\section*{Cyclic gap fill: does the etch-to-deposition window hold along the whole side wall?}

\subsection*{Question}

I am studying the filling of a parallel-sided trench with amorphous silicon, by cycles of one deposition step and one Cl$_2$ etch step. Each cycle deposits a thickness $d$ and etches a thickness $e$ at the mouth. At the bottom of the side wall the same steps deposit $s_d d$ and etch $s_e e$, with bottom-to-mouth ratios $0<s_d<1$ and $0<s_e<1$. The rule I have is that the gap fills at least as fast below as at the mouth when
\begin{equation}\label{eq:window}
\frac{1-s_d}{1-s_e}\le\frac{e}{d}<1 ,
\end{equation}
so that a window exists only for $s_e<s_d$.

I want to use this rule to choose a cycle that leaves no constriction anywhere in the trench, but it contains information about just two points. What does it assume about the wall between them? If I drop that assumption, what is the first correction, and how large is it for a silicon fill with chlorine etch steps?

\subsection*{Answer}

Used in that way, the rule assumes that deposition and etch fall off with depth in the same shape and differ in amplitude alone. In the diffusion and reaction model below, this is true to lowest order in the depletion of the two gases. At the next order the shapes differ, and the lower limit on $e/d$ rises. For the model trench worked out at the end it rises from 0.171 to 0.198, and in a sufficiently narrow trench the correction removes the window altogether.

\subsubsection*{Where the assumption enters}

Take a trench of width $w$ and depth $L$. Let $x$ be the depth divided by $L$, so that $x=0$ is the mouth and $x=1$ is the bottom of the side wall; a prime means a derivative with respect to $x$. Let $f_d(x)$ and $f_e(x)$ be the thicknesses deposited and etched, each divided by its value at the mouth. Then $f_i(0)=1$ and $f_i(1)=s_i$, where $i$ stands for either step. With $r=e/d$, one cycle adds to each wall the net thickness
\begin{equation}\label{eq:net}
n(x)=d\,\bigl[f_d(x)-r f_e(x)\bigr],
\end{equation}
and leaves a gap of width $w-2n(x)$.

We ask two things of the cycle. First, the mouth is to gain film. Since $n(0)=d(1-r)$, this gives the upper limit $r<1$, whatever the profiles are. Second, no level is to become narrower than a level beneath it, because walls that meet at such a level seal the space below. This is the condition
\begin{equation}\label{eq:mono}
n'(x)\ge 0\qquad\text{for } 0\le x\le 1 .
\end{equation}
The derivation of \eqref{eq:window} puts in its place the comparison $n(1)\ge n(0)$. That reads $s_d-rs_e\ge 1-r$, or
\begin{equation}\label{eq:r0}
r\ge r_0=\frac{1-s_d}{1-s_e},
\end{equation}
and $r_0<1$ if and only if $s_e<s_d$.

Condition \eqref{eq:mono} implies \eqref{eq:r0}, by integration over the wall, so your rule is necessary. To see what makes it sufficient, separate the amplitude of each fall-off from its shape by defining
\begin{equation}\label{eq:shape}
p_i(x)=\frac{1-f_i(x)}{1-s_i},
\end{equation}
which runs from 0 at the mouth to 1 at the bottom. Equation \eqref{eq:net} becomes
\begin{equation}\label{eq:diff}
n(x)-n(0)=d\,(1-s_e)\bigl[r\,p_e(x)-r_0\,p_d(x)\bigr].
\end{equation}
If both steps have the same increasing shape, $p_d=p_e=p$, then $n'=d(1-s_e)(r-r_0)\,p'$. The slope has one sign along the entire wall, and the two end points decide it. This is where the assumption enters. To drop it, we need the two shapes separately.

\subsubsection*{A model for the two profiles}

Everything that follows rests on these premises. The trench is long in its third direction, and its walls are treated as parallel and fixed during the cycle. In each step one gas reacts: a silicon precursor in the first, Cl$_2$ in the second. Its number density $c$ is steady, is uniform across the width, is fixed at the mouth, and spreads along the depth with a constant diffusivity $D$. Each side wall consumes $kc$ molecules per unit area and time, with a constant $k$, and the local change of thickness is proportional to that consumption. The floor consumes nothing, and etch products do not redeposit.

The balance between diffusion and loss to the two walls is $Dw\,c''/L^2=2kc$. For the normalised profile of either step this gives
\begin{equation}\label{eq:ode}
f''=\phi^2 f,\qquad \phi^2=\frac{2kL^2}{Dw},\qquad f(0)=1,\qquad f'(1)=0 ,
\end{equation}
where $\phi$ is the Thiele modulus of the step. With $u=1-x$, the scaled height above the floor, the solution is
\begin{equation}\label{eq:profile}
f_i=\frac{\cosh\phi_i u}{\cosh\phi_i},\qquad s_i=\frac{1}{\cosh\phi_i}.
\end{equation}
The necessary condition $s_e<s_d$ is therefore $\phi_e>\phi_d$: the etchant has to be the more depleted gas. I take this to hold from here on.

\subsubsection*{The first correction}

Insert \eqref{eq:profile} in \eqref{eq:shape} and expand for small $\phi_i$:
\begin{equation}\label{eq:expand}
p_i=\frac{\cosh\phi_i-\cosh\phi_i u}{\cosh\phi_i-1}
=(1-u^2)\left(1+\frac{\phi_i^2u^2}{12}\right)+O(\phi_i^4).
\end{equation}
The leading term, $1-u^2$, is the same parabola for both steps, so the assumption of a common shape is the lowest order of this expansion. The next term makes $p_e>p_d$ between the end points: the etch suffers a larger share of its fall-off near the mouth than the deposition does.

The slope of the shape is $p_i'=2u\,[1-\phi_i^2(1-2u^2)/12]+O(\phi_i^4)$. By \eqref{eq:diff}, condition \eqref{eq:mono} requires at each depth
\begin{equation}\label{eq:local}
r\ge r_0\,\frac{p_d'}{p_e'}
=r_0\left[1+\frac{\Delta}{12}\,(1-2u^2)+O(\phi_e^4)\right],
\qquad \Delta=\phi_e^2-\phi_d^2 .
\end{equation}
The right side is largest at the bottom, $u\to0$. The lower limit of the window therefore moves from $r_0$ to
\begin{equation}\label{eq:first}
r_1=r_0\left[1+\frac{\phi_e^2-\phi_d^2}{12}+O(\phi_e^4)\right].
\end{equation}
This is the first correction. It is positive because $\phi_e>\phi_d$, so the inequality that opens the window also makes the two-point limit too low.

The same expansion shows what a cycle run at $r=r_0$ does to the wall. Equations \eqref{eq:diff} and \eqref{eq:expand} give, to leading order,
\begin{equation}\label{eq:bulge}
n(x)-n(0)=d\,(1-s_d)\,\frac{\Delta}{12}\,u^2(1-u^2).
\end{equation}
Mouth and bottom gain the same thickness, and the wall between them gains more. The excess peaks at $u^2=1/2$, that is at $x=1-1/\sqrt2$, where it equals $d(1-s_d)\Delta/48$. The gap acquires a waist there.

\subsubsection*{The limit in closed form}

The model can also be solved without expanding. From \eqref{eq:profile}, $f_i'=-\phi_i s_i\sinh\phi_i u$, and so
\begin{equation}\label{eq:rho}
n'(x)=d\,|f_e'|\,\bigl[r-\rho(x)\bigr],\qquad
\rho(x)=\frac{f_d'}{f_e'}=\frac{\phi_d s_d\sinh\phi_d u}{\phi_e s_e\sinh\phi_e u}.
\end{equation}
Here $\rho(x)$ is the smallest etch-to-deposition ratio that keeps the gap from widening downward at depth $x$. Its logarithmic derivative is
\begin{equation}
(\ln\rho)'=\phi_e\coth\phi_e u-\phi_d\coth\phi_d u .
\end{equation}
The function $y\coth y$ increases for $y>0$, since its derivative is $(\sinh 2y-2y)/(2\sinh^2y)$. With $\phi_e>\phi_d$ it follows that $\rho$ increases with depth. Its largest value is its limit at the bottom, and the corrected window is
\begin{equation}\label{eq:r1}
r_1=\frac{\phi_d^2\,s_d}{\phi_e^2\,s_e}\le\frac{e}{d}<1,
\qquad \phi_i=\operatorname{arcosh}\frac{1}{s_i}.
\end{equation}
It needs no data beyond the two ratios you already have. Dividing by \eqref{eq:r0} and using $\cosh\phi-1=2\sinh^2(\phi/2)$ gives
\begin{equation}\label{eq:ratio}
\frac{r_1}{r_0}=\left[\frac{\phi_d\,\sinh(\phi_e/2)}{\phi_e\,\sinh(\phi_d/2)}\right]^2 ,
\end{equation}
whose expansion is \eqref{eq:first}.

The relation between the two limits follows from $\int_0^1|f_i'|\,\mathrm{d}x=1-s_i$:
\begin{equation}\label{eq:mean}
r_0=\frac{\int_0^1\rho\,|f_e'|\,\mathrm{d}x}{\int_0^1|f_e'|\,\mathrm{d}x}.
\end{equation}
The two-point rule demands a weighted mean of the local requirement, while a wall free of constrictions demands its maximum. In particular $\rho(0)<r_0<r_1$.

For $r_0\le r<r_1$, the bracket in \eqref{eq:rho} changes sign once, at the depth where $\rho=r$. The net growth rises down to that depth and falls beyond it. Its smallest value lies at an end point, and $n(1)\ge n(0)$, so every depth still gains at least as much as the mouth. Your rule thus remains true as literally worded, and for $r<1$ the etch leaves some of the new film at every depth. What fails in this range is the inference that there is no constriction: the gap is narrowest part of the way down.

\subsubsection*{When the window exists}

By \eqref{eq:r1}, $r_1<1$ is equivalent to
\begin{equation}\label{eq:exist}
g(\phi_d)<g(\phi_e),\qquad g(\phi)=\frac{\phi^2}{\cosh\phi}.
\end{equation}
The derivative of $g$ has the sign of $2-\phi\tanh\phi$. Hence $g$ rises to a single maximum, at $\phi_*\tanh\phi_*=2$, and then falls to zero. The maximum lies at $\phi_*=2.07$, which corresponds to a bottom-to-mouth ratio $s_*=0.250$.

Two consequences follow. If $s_d\le s_*$, both moduli lie on the falling branch of $g$, and no etch with $s_e<s_d$ satisfies \eqref{eq:exist}. The condition $s_e<s_d$ is then still necessary but no longer sufficient. If $s_d>s_*$, the window is widest for $s_e=s_*$. As $s_e\to0$ at fixed $s_d$, the two-point limit $r_0$ falls toward $1-s_d$, whereas $r_1$ grows without bound: the etch no longer reaches the lower wall, and cannot offset the slope of the deposit there.

\subsubsection*{Size for amorphous silicon with Cl$_2$ etch steps}

Write $k=\beta\bar v/4$, where $\bar v$ is the mean molecular speed, $c\bar v/4$ is the flux striking a wall, and $\beta$ is the reaction probability per collision. For transport by flights from wall to wall, take $D=\kappa\bar v w$, with an assumed constant $\kappa=1$. The speed cancels in \eqref{eq:ode}, leaving
\begin{equation}\label{eq:phi}
\phi_i^2=\frac{\beta_i}{2\kappa}\left(\frac{L}{w}\right)^2 .
\end{equation}
I assume $\beta_d=0.001$ for the silicon precursor and $\beta_e=0.01$ for Cl$_2$ on the amorphous film. These are model parameters, and the numbers below belong to that model.

For $L=1000$ nm and $w=50$ nm, the squared moduli are $\phi_d^2=0.200$ and $\phi_e^2=2$, giving $s_d=0.908$ and $s_e=0.459$. The two-point limit is $r_0=0.171$. The first correction \eqref{eq:first} raises it by 15.0\%, to 0.196. The closed form \eqref{eq:r1} gives $r_1=0.198$, a rise of 15.9\%, so the first correction accounts for more than nine tenths of the shift.

If this trench is run at $r=r_0$, solving $\rho(x)=r_0$ puts the waist at $x=0.287$, against 0.293 from \eqref{eq:bulge}. The excess thickness there is 0.322\% of $d$ on each wall, against 0.346\% from the leading-order formula. This is 0.389\% of the net growth at the mouth. Removing the waist by raising $r$ from $r_0$ to $r_1$ at fixed $d$ costs 3.3\% of the net growth per cycle at the mouth.

By \eqref{eq:phi}, the first correction $\Delta/12$ scales as $(L/w)^2$. Each row of the table is a separate parallel-sided gap with the same depth and reaction probabilities.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$w$ (nm) & $s_d$ & $s_e$ & $r_0$ & $r_1$ & $\Delta/12$ (\%) & $r_1/r_0-1$ (\%) \\
\hline
100 & 0.976 & 0.793 & 0.118 & 0.123 & 3.8 & 3.8 \\
50 & 0.908 & 0.459 & 0.171 & 0.198 & 15.0 & 15.9 \\
35 & 0.826 & 0.261 & 0.236 & 0.317 & 30.6 & 34.4 \\
25 & 0.701 & 0.118 & 0.339 & 0.595 & 60.0 & 75.2 \\
15 & 0.429 & 0.018 & 0.582 & 2.390 & 166.7 & 310.9 \\
\hline
\end{tabular}
\end{center}

In the last row $r_1>1$, so the window is gone. To find where it closes, combine \eqref{eq:r1} and \eqref{eq:phi}:
\begin{equation}\label{eq:close}
r_1=\frac{\beta_d}{\beta_e}\,\frac{\cosh\phi_e}{\cosh\phi_d}.
\end{equation}
The derivative of $\ln r_1$ with respect to $\ln(L/w)$ is $\phi_e\tanh\phi_e-\phi_d\tanh\phi_d$, which is positive. Thus $r_1$ rises steadily from $\beta_d/\beta_e$ as the gap narrows, and passes through 1 once. In this model that happens at $w=20.1$ nm, an aspect ratio of 49.7, where the two-point rule still offers the range from $e/d=0.432$ up to 1. In any narrower parallel-sided gap, every cycle that adds film at the mouth leaves some level narrower than a level beneath it.

How much of the two-point window survives as the trench narrows? The plot shows the lower limits on $e/d$ against $w$ for $L=1000$ nm, $\beta_d=0.001$, $\beta_e=0.01$ and $\kappa=1$: cycles between $r_1$ and 1 leave no constriction, while those between $r_0$ and $r_1$ leave a waist. The first correction follows $r_1$ closely in wide trenches but falls short in narrow ones, where $r_1$ reaches 1 at $w=20.1$ nm with $r_0$ still only 0.432.

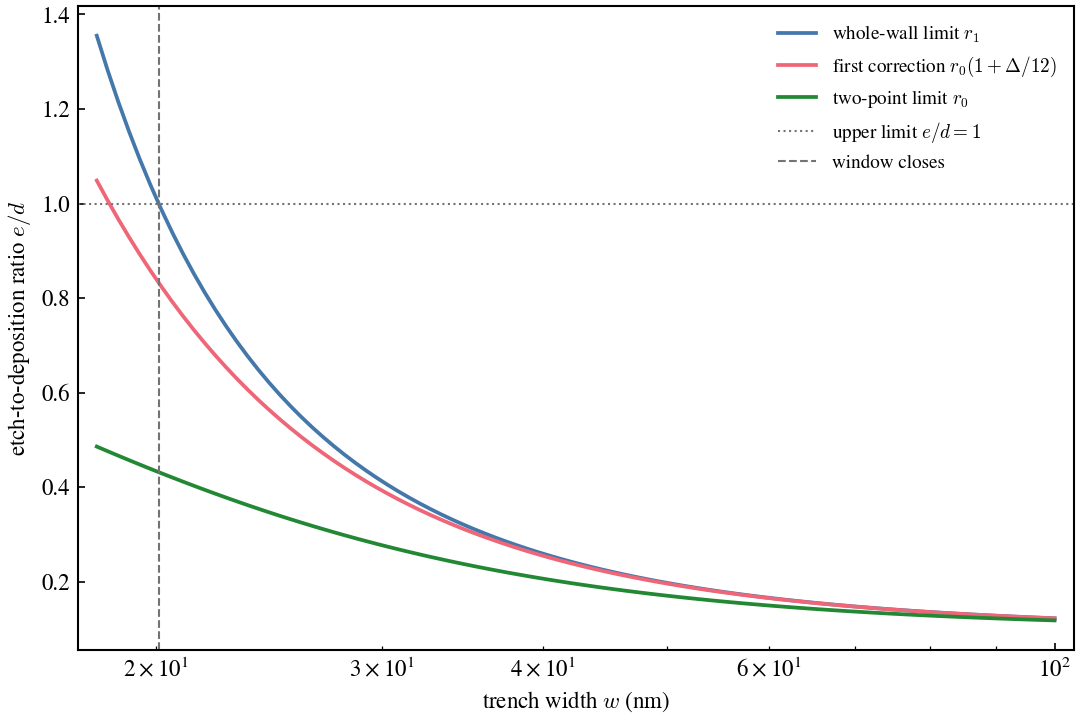

